# Negative edge temperature beside a narrow heater on a graphene ribbon

## Problem

I take a model graphene ribbon at 100 K. A contact of width $w=$ 10 nm on its straight edge injects the heating power $P=$ 10⁻⁸ W into the sheet. Two thermometers sit on the same edge, at $r_1=$ 100 nm and $r_2=$ 200 nm from the centre of the contact. The edge point at $R=$ 20000 nm is held at the ribbon temperature and serves as reference.

The model has two assumed parameters: a sheet thermal conductance $\kappa_s=$ 3 × 10⁻⁷ W/K and a nonlocal length $\ell=$ 1000 nm. Both are constants.

Find the temperature field near the contact, the readings of both thermometers relative to $R$, and the direction of the heat flux relative to the temperature gradient. Compare with Fourier's law.

**Conventions.** The heat flux $\mathbf q$ is per unit width of sheet, in W/m, so no thickness enters. I replace the ribbon by the half-plane $y>0$. The contact is at the origin, and $\theta$ is measured from the edge, $0\le\theta\le\pi$. $\delta T$ is the deviation from the reference temperature. The steady Guyer-Krumhansl equations are

$$\mathbf q-\ell^2\nabla^2\mathbf q=-\kappa_s\nabla \delta T,\qquad \nabla\cdot\mathbf q=0 .$$

The edge is no-slip: the tangential flux vanishes there, and the normal flux vanishes outside the contact. Taking the divergence gives $\nabla^2\delta T=0$.

## Solution

### 1. Near field, $w\ll r\ll\ell$

For $r\ll\ell$ I drop $\mathbf q$ against $\ell^2\nabla^2\mathbf q$, which leaves $\kappa_s\nabla\delta T=\ell^2\nabla^2\mathbf q$. The contact acts as a point source. No length is left to set a scale for the flux, so $q_r=f(\theta)/r$ and $q_\theta=g(\theta)/r$. Zero divergence requires $g'=0$, and the edge condition then gives $g=0$. The flux is radial, and its two components obey

$$\kappa_s\,\partial_r\delta T=\frac{\ell^2 f''}{r^3},\qquad \frac{\kappa_s}{r}\,\partial_\theta\delta T=\frac{2\ell^2 f'}{r^3}.$$

The second equation integrates to $\kappa_s\delta T=2\ell^2 f/r^2+h(r)$. Putting this into the first gives

$$f''+4f=\frac{r^3h'(r)}{\ell^2}.$$

The left side depends on $\theta$ and the right side on $r$, so both equal a constant, which I call $4a$. Then

$$f=a+b\cos2\theta+c\sin2\theta .$$

Mirror symmetry $\theta\to\pi-\theta$ removes $c$, and no-slip at $\theta=0$ gives $b=-a$. The total power fixes $a$:

$$P=\int_0^\pi f\,d\theta=\pi a .$$

With $h=-2\ell^2a/r^2$, up to an additive constant that I set to zero in the near field,

$$\boxed{q_r=\frac{P}{\pi r}(1-\cos2\theta),\qquad \delta T=-\frac{2\ell^2P}{\pi\kappa_s}\,\frac{\cos2\theta}{r^2}}$$

Along the edge $\cos2\theta=1$, so $\delta T$ is negative. Straight ahead of the contact, at $\theta=\pi/2$, it is positive with the same magnitude.

### 2. Edge temperature at any $r/\ell$

The thermometers are compared with a point at $R>\ell$, so I also need the solution with $\mathbf q$ kept. For each wavenumber $k$ let $s=\sqrt{k^2+\ell^{-2}}$ and try

$$\begin{aligned}
\delta T_k&=A\cos kx\;e^{-ky},\\
q_{x,k}&=\kappa_s kA\sin kx\,\left(e^{-ky}-e^{-sy}\right),\\
q_{y,k}&=\kappa_s kA\cos kx\,\left(e^{-ky}-\tfrac{k}{s}e^{-sy}\right).
\end{aligned}$$

The $e^{-ky}$ parts equal $-\kappa_s\nabla\delta T_k$. The $e^{-sy}$ parts satisfy $\mathbf q=\ell^2\nabla^2\mathbf q$ and carry the vorticity. The divergence vanishes, and $q_{x,k}=0$ at $y=0$.

The point source is $P\delta(x)=(P/\pi)\int_0^\infty\cos kx\,dk$. I therefore weight the modes by $dk/\pi$ and require $\kappa_s kA(1-k/s)=P$. Since $s^2-k^2=\ell^{-2}$,

$$A=\frac{P}{\kappa_s}\left(\frac1k+\ell^2k+\ell^2s\right).$$

I integrate each term over $k$ and let $y\to0^+$ at $x=r$:

- The $1/k$ term, with its value at $R$ subtracted, gives $\ln(R/r)$.
- The $k$ term gives $\int_0^\infty k\cos kr\,dk\to-1/r^2$.
- For the $s$ term I start from $\int_0^\infty \cos(kr)/s\,dk=K_0(r/\ell)$, with $K_n$ the modified Bessel functions. Applying $\ell^{-2}-d^2/dr^2$ gives $-K_1(r/\ell)/(\ell r)$.

Hence

$$\delta T(r)=-\frac{P}{\pi\kappa_s}\left[G\!\left(\frac r\ell\right)-G\!\left(\frac R\ell\right)\right],\qquad G(\xi)=\frac1{\xi^2}+\frac{K_1(\xi)}{\xi}+\ln\xi .$$

For $\xi\to0$, $K_1(\xi)\to1/\xi$ and $G\to2/\xi^2$. This reproduces the near-field law on the edge.

### 3. Fourier comparison

With $\ell=0$ and free slip, the power spreads evenly over a half-circle of length $\pi r$. Then $-\kappa_s\,d\delta T/dr=P/(\pi r)$, and

$$\delta T_F(r)=\frac{P}{\pi\kappa_s}\ln\frac Rr ,$$

which is positive for every $r<R$.

### 4. Numbers

The common prefactor is

$$\frac{P}{\pi\kappa_s}\quad\text{with units}\quad\frac{\mathrm W}{\mathrm{W/K}}=\mathrm K,$$

and its value is 0.0106 K. The ratios $r_1/\ell=$ 0.100 and $r_2/\ell=$ 0.200 are dimensionless. The deviations from the temperature at $R$ are:

| Edge position | Fourier (K) | Near-field law (K) | Full edge formula (K) |
|---|---|---|---|
| $r_1=$ 100 nm | 0.0562 | −2.12 | −2.05 |
| $r_2=$ 200 nm | 0.0489 | −0.531 | −0.470 |

By the full formula the thermometer at $r_1$ reads 97.95 K, below the reference temperature although the contact supplies heat.

The difference $\delta T(r_1)-\delta T(r_2)$ does not depend on the reference. It is −1.59 K from the near-field law and −1.58 K from the full formula, against 0.00735 K from Fourier's law. The sign is reversed.

**Contact width.** If the power enters uniformly over $w$, I average the near-field $1/r^2$ over the contact:

$$\frac1w\int_{-w/2}^{w/2}\frac{du}{(r-u)^2}=\frac{1}{r^2-w^2/4}.$$

At $r_1$ this increases the magnitude of the near-field deviation by 0.251 %.

### 5. Heat flux up the gradient

In the near field $q_r>0$ for $0<\theta<\pi$, so the flux itself points away from the contact everywhere inside the sheet. The radial gradient is

$$\partial_r\delta T=\frac{4\ell^2P}{\pi\kappa_s}\,\frac{\cos2\theta}{r^3}.$$

It is positive for $\theta<\pi/4$ and for $\theta>3\pi/4$. In these two sectors heat flows from colder to hotter places, backwards relative to Fourier's law. At $r_1$ and $\theta=\pi/6$ the flux is 0.0159 W/m outward, while the temperature rises outward by 0.0212 K/nm.

Along the edge, the full formula gives an extremum where $G'(\xi)=0$. With $(K_1/\xi)'=-K_2/\xi$ this reads

$$\frac{2}{\xi^2}+K_2(\xi)=1 .$$

The left side falls steadily with $\xi$, so there is one root, $\xi=$ 1.77. The edge temperature rises with distance up to $r=$ 1770 nm and falls beyond it.

The distance $r$ along the edge is varied in the figure, which shows $\delta T$ from the full formula, the near-field law and Fourier's law at fixed $\ell=$ 1000 nm, $\kappa_s=$ 3 × 10⁻⁷ W/K, $P=$ 10⁻⁸ W and $R=$ 20000 nm. The full curve is negative near the contact, changes sign before its maximum and then approaches the Fourier curve. The near-field law stays negative throughout.

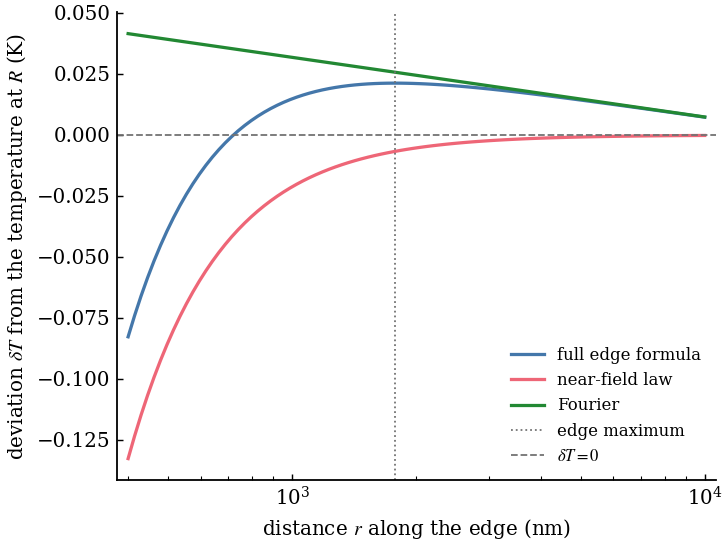

**Answer.** Both edge thermometers read below the reference, by 2.05 K and 0.470 K in this model, whereas Fourier's law puts both above it.